Roughness limits for polished SiC wafers from the two extreme readings

PROBLEM

I have one roughness reading from each of 24 polished SiC wafers. The quantity is Rq, the root-mean-square height deviation over a fixed scan area at the wafer centre. The readings are made up for this exercise. Sorted upwards, in nm, they are:

0.071, 0.074, 0.076, 0.079, 0.081, 0.082,
0.084, 0.085, 0.087, 0.088, 0.090, 0.091,
0.093, 0.095, 0.096, 0.098, 0.101, 0.103,
0.106, 0.109, 0.113, 0.118, 0.126, 0.139

My premises: the readings are independent draws from one continuous distribution, whose shape I don't know, and the rounding of the record is left out of the model. "Population" means the readings that this polishing and measuring process would give.

I want to know:

(a) With what confidence does the interval from the smallest to the largest reading cover at least a fraction p = 0.90 of the population?
(b) What fraction can I claim from these 24 wafers at a confidence of 0.95?
(c) How many wafers do I need in total for p = 0.90 at a confidence of 0.95?
(d) What are the limits if the report asks for the mean-square roughness Rq² instead of Rq?

SOLUTION

Step 1. Remove the unknown distribution.

Let F(x) be the probability that a reading X is at most x. Here x is in nm and F is a pure number. I define U = F(X) and first find its distribution.

Take 0 < u < 1. Since F is continuous, it reaches the value u; let x_u be the largest x at which F(x) = u. Then F(X) ≤ u holds exactly when X ≤ x_u, so

P(U ≤ u) = F(x_u) = u.

Thus U is uniform on (0, 1), whatever the shape of F.

The coverage C of the interval [X_min, X_max] is the fraction of the population inside it. A continuous distribution puts no probability on the end points, so

C = F(X_max) − F(X_min) = U_max − U_min.

The last step holds because F never decreases, so it keeps the order of the readings. C is therefore the range of n independent uniform numbers, and the roughness distribution has dropped out.

Step 2. Find the density of the coverage.

For u < v, the event "U_min > u and U_max ≤ v" means that all n numbers lie between u and v. Its probability is (v − u)ⁿ. The joint density of U_min and U_max is minus the mixed derivative, because the event has U_min above u:

f(u, v) = −∂²(v − u)ⁿ/∂u∂v = n(n − 1)(v − u)ⁿ⁻².

Now I set v = u + w at fixed w. The lower end u can run from 0 to 1 − w, and f doesn't depend on u along this line. Integrating over u gives the density of C:

g(w) = n(n − 1) wⁿ⁻² (1 − w), 0 < w < 1, n ≥ 2.

Step 3. Integrate from p to 1.

The confidence γ is the probability, before the wafers are drawn, that C is at least p:

γ = ∫ₚ¹ g(w) dw
  = n(1 − pⁿ⁻¹) − (n − 1)(1 − pⁿ)
  = 1 − n pⁿ⁻¹ + (n − 1) pⁿ.

This is Wilks's result for the two extreme readings.

I can check it by counting. The density g(w) is also that of the second largest of n uniform numbers: choose which number is the largest and which is second, n(n − 1) ways, then put the second at w, the largest above it and the other n − 2 below it. The second largest is at least p when two or more of the n numbers are at least p. Subtracting the cases of none and one gives

γ = 1 − pⁿ − n(1 − p)pⁿ⁻¹,

which is the same expression.

(a) Confidence for the present sample

The limits are the first and last entries of the sorted list:

X_min = 0.071 nm, X_max = 0.139 nm, width = 0.068 nm.

With n = 24 and p = 0.90,

n pⁿ⁻¹ = 2.1271
(n − 1) pⁿ = 1.8346
γ = 1 − 2.1271 + 1.8346 = 0.7075.

This falls short of 0.95. The mean coverage would have misled me here. It is

∫₀¹ w g(w) dw = (n − 1)/(n + 1) = 0.920,

which is above 0.90. A mean above p does not make the probability of reaching p as high as 0.95.

The confidence belongs to the procedure: it is the probability that a sample of this size gives an interval with the stated coverage. Once the readings are in, the interval is fixed and its true coverage is a fixed, unknown number.

(b) Fraction that I can claim at a confidence of 0.95

I keep n = 24 and solve for p. The derivative

dγ/dp = −n(n − 1) pⁿ⁻² (1 − p)

is negative for 0 < p < 1, while γ falls from 1 at p = 0 to 0 at p = 1. There is one solution, and it comes out numerically as

p = 0.817.

So the interval from 0.071 nm to 0.139 nm supports a claimed fraction of 0.817 at a confidence of 0.95. The limits in nm are those of part (a); what changed is the statement attached to them.

(c) Wafers needed for the original claim

One more wafer changes the confidence by

γ(n + 1) − γ(n) = n pⁿ⁻¹ (1 − p)²,

which is positive. The confidence therefore rises with every added wafer, and I need the first n at which it reaches 0.95. For p = 0.90:

n = 45: γ = 0.9476
n = 46: γ = 0.9520

The total is 46 wafers, or 22 more than I have. This number follows from p and the required confidence alone, not from the readings, so I may keep the first 24 wafers in the larger sample. I must then take the smallest and largest of all 46 readings. The new interval contains the present one, since further readings cannot raise the minimum or lower the maximum.

The confidence γ is plotted against the claimed fraction p for the present n = 24 wafers and for the full sample of n = 46. The curve for 24 wafers crosses the required confidence of 0.95 at p = 0.817 and has dropped to 0.708 at p = 0.90, where the curve for 46 wafers still lies just above the requirement.

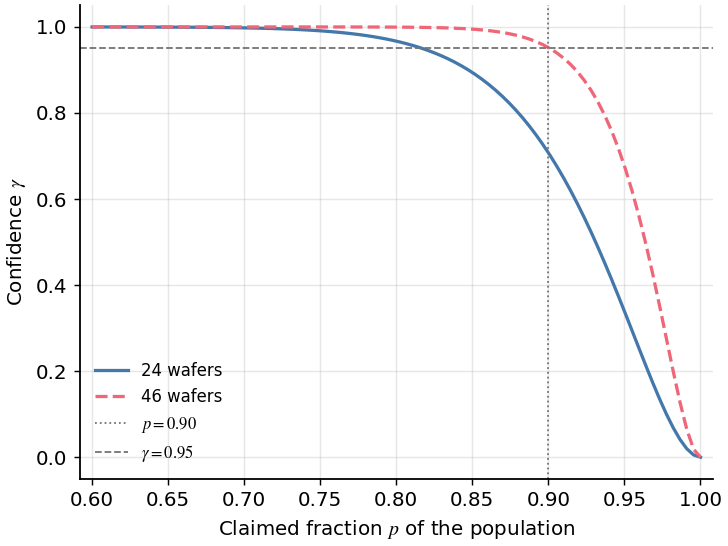

(d) Limits for the mean-square roughness

Rq is positive, and squaring preserves the order of positive numbers. A wafer lies between the limits for Rq exactly when its Rq² lies between the squared limits. The coverage is the same wafer by wafer, so the confidence is the same too. The limits are

X_min² = (0.071 nm)² = 0.00504 nm²
X_max² = (0.139 nm)² = 0.0193 nm².

RESULT

The interval from 0.071 nm to 0.139 nm covers at least a fraction 0.90 of the population with confidence 0.708, or at least a fraction 0.817 with confidence 0.95. To claim 0.90 with confidence 0.95, I need 46 wafers and the extremes of that full sample.